\section*{Polarisation limit of spin-dependent recombination at dangling bonds}

\subsection*{Premises and the saturated signal}

I model a $P_{b0}$ centre as a dangling bond that has spin $1/2$ when it holds one electron and no spin after it captures a second. The static field, of magnitude $B$, points along $-z$. With positive $g$ factors the thermal polarisations $\langle\sigma_z\rangle$ of nondegenerate carriers (c) and of defects (d) are then positive:
\begin{equation}
P_i=\tanh x_i,\qquad x_i=\frac{g_i\mu_B B}{2k_BT},\qquad i=c,d.
\end{equation}
I make four assumptions. The carriers form a reservoir of fixed density and polarisation, untouched by the microwaves. Carrier and defect spins are uncorrelated at each encounter. Capture proceeds from the singlet and is forbidden from the triplet. A filled centre returns to the paramagnetic state, unpolarised, after a mean time $\tau$.

The singlet projector is $(1-\vec\sigma_c\cdot\vec\sigma_d)/4$. In a product state with the carriers polarised along $z$, its expectation is $(1-P_cp)/4$, where $p$ is the actual $z$ polarisation of the defects. The capture rate per paramagnetic centre is therefore
\begin{equation}
r=\Gamma(1-P_cp),
\label{eq:rate}
\end{equation}
with $\Gamma$ the rate for unpolarised spins. I define the signal as $\epsilon=r/r_0-1$, where $r_0$ is the undriven rate. If saturation takes $p$ from $P_d$ to zero, the signal is
\begin{equation}
\epsilon_\infty=\frac{P_cP_d}{1-P_cP_d}.
\label{eq:limit}
\end{equation}

\subsection*{Finite drive and dimensionless groups}

I write the density matrix of the $N$ paramagnetic centres as $\rho=(N+\vec M\cdot\vec\sigma)/2$, so that $p=M_z/N$. Capture removes centres according to $\dot\rho=-(K\rho+\rho K)/2$, with $K=\Gamma(1-P_c\sigma_z)$. I add Bloch relaxation with times $T_1$ and $T_2$, and a circularly polarised field of amplitude $B_1$, detuned by the angular frequency $\delta$. With $\omega_1=g_d\mu_BB_1/\hbar$ and $\gamma_j=1/T_j+\Gamma$, the rotating-frame equations are
\begin{equation}
\begin{aligned}
\dot M_x&=-\delta M_y-\gamma_2M_x,\\
\dot M_y&=\delta M_x-\omega_1M_z-\gamma_2M_y,\\
\dot M_z&=\omega_1M_y-\gamma_1M_z+(P_d/T_1+\Gamma P_c)N.
\end{aligned}
\end{equation}
The problem contains three energies, $g_c\mu_BB$, $g_d\mu_BB$ and $k_BT$, and six rates, $\omega_1$, $\delta$, $1/T_1$, $1/T_2$, $\Gamma$ and $1/\tau$. The energies enter through the polarisations, and a common rescaling of the rates leaves the steady state unchanged. A fractional signal thus depends on two energy ratios and at most five rate ratios.

In the steady state the first two equations give $M_y=-\omega_1\gamma_2M_z/(\gamma_2^2+\delta^2)$. The third then gives
\begin{equation}
p=p_0\,\frac{1+u^2}{1+u^2+s},\qquad p_0=\frac{P_d+\kappa P_c}{1+\kappa},
\end{equation}
in which three rate ratios survive:
\begin{equation}
\kappa=\Gamma T_1,\qquad s=\frac{\omega_1^2}{\gamma_1\gamma_2},\qquad u=\frac{\delta}{\gamma_2}.
\end{equation}
Inserting this in Eq.~(\ref{eq:rate}), I obtain a ceiling multiplied by a line shape:
\begin{equation}
\epsilon=\frac{P_cp_0}{1-P_cp_0}\,L,\qquad L=\frac{s}{1+u^2+s}.
\label{eq:full}
\end{equation}
Equation~(\ref{eq:limit}) is the limit $\kappa\to0$, $s\to\infty$.

\subsection*{Field and temperature}

I set $x_c=(1-a)x$ and $x_d=(1+a)x$, where $x=g\mu_BB/2k_BT$ contains the mean $g$ factor and $a=(g_d-g_c)/(g_d+g_c)$. The addition theorems turn Eq.~(\ref{eq:limit}) into
\begin{equation}
\epsilon_\infty=\frac{\sinh x_c\sinh x_d}{\cosh(x_d-x_c)}
=\frac12\left(\frac{\cosh2x}{\cosh2ax}-1\right).
\end{equation}
For $x\ll1$,
\begin{equation}
\epsilon_\infty=(1-a^2)x^2\left[1+\frac{1-5a^2}{3}x^2+O(x^4)\right].
\label{eq:small}
\end{equation}
For equal $g$ factors the leading term is $(g\mu_BB/2k_BT)^2$, with one power of $B/T$ from each spin.

For $2|a|x\ll1$ and any $x$, expansion in the mismatch gives $\epsilon_\infty\simeq\sinh^2x-a^2x^2\cosh2x$. At $a=0$ the signal passes from $x^2$ to $e^{2x}/4-1/2$ as $x$ grows. I place the crossover at $\epsilon_\infty=1$, that is at $x_*=\ln(1+\sqrt2)=0.881$. The saturated rate stays at $\Gamma$, so the exponential growth comes from the suppression of $r_0$ as the spins align into a triplet.

A second crossover lies at $2|a|x=1$. Well beyond it,
\begin{equation}
\epsilon_\infty+\frac12\simeq\frac12e^{2(1-|a|)x}\left(1-e^{-4|a|x}\right),
\end{equation}
and the smaller $g$ factor sets the exponent.

\subsection*{Drive and detuning}

On resonance, $L=s-s^2+\dots$ for $s\ll1$ and $L=1-1/s+\dots$ for $s\gg1$. The signal is first linear in $B_1^2$ and then levels off, reaching half its ceiling at $s=1$, where
\begin{equation}
B_1=B_{1/2}=\frac{\hbar\sqrt{\gamma_1\gamma_2}}{g_d\mu_B}.
\end{equation}
Near the line centre, detuning multiplies $L$ by $1-u^2/(1+s)$. In the wings, $L\simeq(s/u^2)[1-(1+s)/u^2]$. These regimes meet at the half width $|\delta|=\gamma_2\sqrt{1+s}$. A strong drive therefore widens the line in proportion to $B_1$ while the height approaches its ceiling.

\subsection*{Capture against spin relaxation}

Capture preferentially removes defects antiparallel to the carriers, which pulls $p_0$ towards $P_c$:
\begin{equation}
p_0\simeq
\begin{cases}
P_d+\kappa(P_c-P_d), & \kappa\ll1,\\
P_c+(P_d-P_c)/\kappa, & \kappa\gg1.
\end{cases}
\end{equation}
At the crossover $\kappa=1$, $p_0$ lies midway. Fast capture thus moves the ceiling to $P_c^2/(1-P_c^2)$, and leaves it unchanged if $P_c=P_d$.

Capture also raises the drive needed for saturation. When $\Gamma$ is small against both relaxation rates, $\sqrt{\gamma_1\gamma_2}\simeq(T_1T_2)^{-1/2}[1+\Gamma(T_1+T_2)/2]$. When it is large against both, $\sqrt{\gamma_1\gamma_2}\simeq\Gamma+(1/T_1+1/T_2)/2$. At fixed $B_1$ the signal eventually falls as $\Gamma^{-2}$.

\subsection*{The return step}

For $N_t$ centres in all, the steady state requires $Nr=(N_t-N)/\tau$. The recombination rate is $R=Nr=N_t/(1/r+\tau)$, and its change from the undriven value $R_0$ is
\begin{equation}
\frac{\Delta R}{R_0}=\frac{\epsilon}{1+\lambda},\qquad \lambda=r\tau,
\label{eq:cycle}
\end{equation}
with $r$ the driven rate. This is about $\epsilon(1-\lambda)$ for $\lambda\ll1$ and $(\epsilon/\lambda)(1-1/\lambda)$ for $\lambda\gg1$, with the crossover at $\lambda=1$. Since $N_t$ cancels, ageing that creates more centres of the same kind, at fixed reservoir and $\tau$, raises $\Delta R$ in proportion and leaves $\Delta R/R_0$ unchanged.

\subsection*{Carrier degeneracy}

For a channel I take a two-dimensional gas with constant density of states $D$, both spins counted, and energy-independent capture. The sheet density $n$ adds the group $\nu=n/(Dk_BT)$. With $\eta$ the chemical potential above the zero-field band edge in units of $k_BT$, the Fermi integrals give $n_\pm=(Dk_BT/2)\ln(1+e^{\eta\pm x_c})$. To first order in $x_c$,
\begin{equation}
P_c=\frac{n_+-n_-}{n_++n_-}\simeq x_c\,\frac{1-e^{-\nu}}{\nu}.
\end{equation}
The factor multiplying $x_c$ is about $1-\nu/2$ for $\nu\ll1$. For $\nu\gg1$ it is $1/\nu$, with relative correction $-e^{-\nu}$. Across $\nu=1$ the small-$x$ limit of Eq.~(\ref{eq:limit}), $\epsilon_\infty\simeq P_cP_d$ (slow capture, full saturation), therefore changes from $B^2/T^2$ to $B^2/(nT)$ scaling. Because $\ln(1+y)/y$ decreases with $y$, I also have $n_+/n_-\le e^{2x_c}$, hence $P_c\le\tanh x_c$ at any density.

\subsection*{Numbers}

I take $T=300$ K and $B=0.34$ T, with nondegenerate carriers and resonant drive. The assumed model parameters are $g_c=2.000$, $g_d=2.006$, $T_1=10\,\mu$s, $T_2=1\,\mu$s, $\Gamma=1.0 \times 10^{4}$ s$^{-1}$, $\tau=20\,\mu$s and $B_1=0.01$ mT. The results belong to this model.

The defect resonance lies at $9.55$ GHz. Its half width, $0.866$ MHz, is less than a tenth of its $28.6$ MHz separation from the carrier resonance. The polarisations are $P_c=7.61 \times 10^{-4}$ and $P_d=7.64 \times 10^{-4}$, giving
\begin{equation}
\epsilon_\infty=5.81 \times 10^{-7}.
\end{equation}
The relative correction in Eq.~(\ref{eq:small}) is $1.9 \times 10^{-7}$. Each crossover below is reached by changing one input.

\begin{center}
\begin{tabular}{lll}
Group & Value & Crossover\\
\hline
$x$ & $7.62 \times 10^{-4}$ & $B=393$ T or $T=0.260$ K\\
$2|a|x$ & $2.28 \times 10^{-6}$ & $T=6.9 \times 10^{-4}$ K\\
$\kappa$ & $0.10$ & $\Gamma=1.0 \times 10^{5}$ s$^{-1}$\\
$s$ & $28.0$ & $B_1=0.00189$ mT\\
$\lambda$ & $0.20$ & $\tau=100\,\mu$s\\
\end{tabular}
\end{center}

Equations~(\ref{eq:full}) and (\ref{eq:cycle}) give $\epsilon=5.61 \times 10^{-7}$ and $\Delta R/R_0=4.68 \times 10^{-7}$. For an assumed channel with two valleys and mass $m=0.2\,m_e$, $D=2m/(\pi\hbar^2)$ puts the degeneracy crossover at $n=4.3 \times 10^{12}$ cm$^{-2}$.

Finally, $L<1$, $\lambda\ge0$, and $p_0$ is a weighted mean of $P_c$ and $P_d$. With $x_m=\max(x_c,x_d)$, it follows for any drive, relaxation times, capture rate and carrier density that
\begin{equation}
\frac{\Delta R}{R_0}\le\epsilon\le\sinh^2x_m.
\end{equation}
The bound is $5.83 \times 10^{-7}$ at the stated field and temperature. A signal of $1 \times 10^{-4}$ at $300$ K would need at least $4.45$ T; at $0.34$ T it would require one of my premises to be broken.

Every curve levels off below the bound when I plot $\epsilon$ and $\Delta R/R_0$ against the resonant drive $B_1$, at $300$ K and $0.34$ T with $T_1$, $T_2$ and $\tau$ as above. Raising $\Gamma$ from $1.0 \times 10^{4}$ s$^{-1}$ to $1.0 \times 10^{6}$ s$^{-1}$ moves saturation to a stronger drive but leaves the ceiling of $\epsilon$ almost unchanged, because $P_c\simeq P_d$. The return step holds $\Delta R/R_0$ lower by the factor $1+\lambda$, which grows from $1.2$ to $21$.

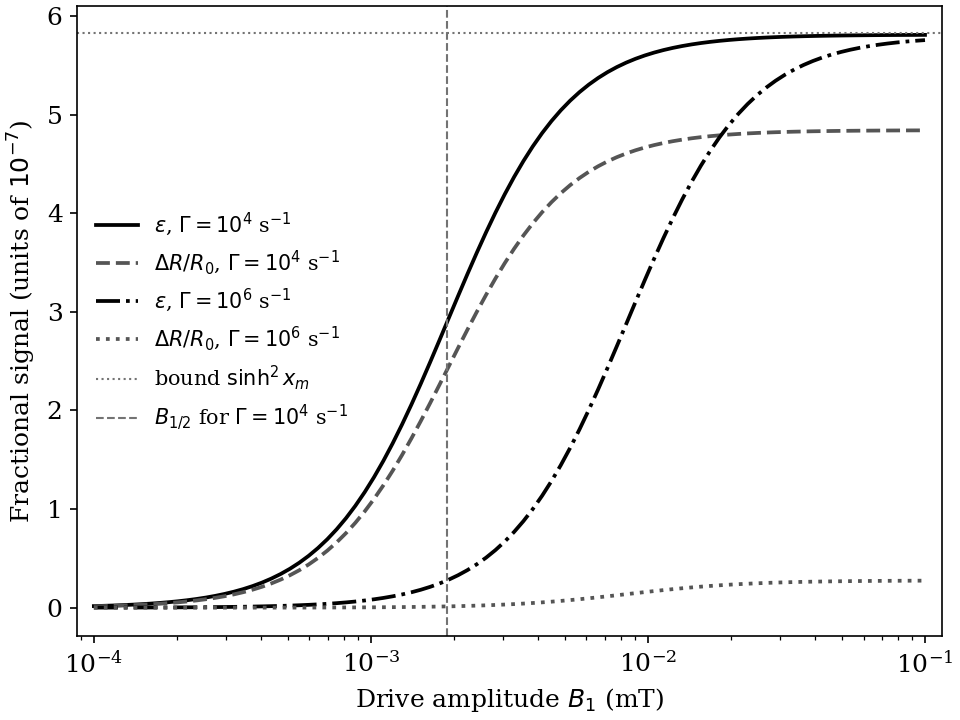

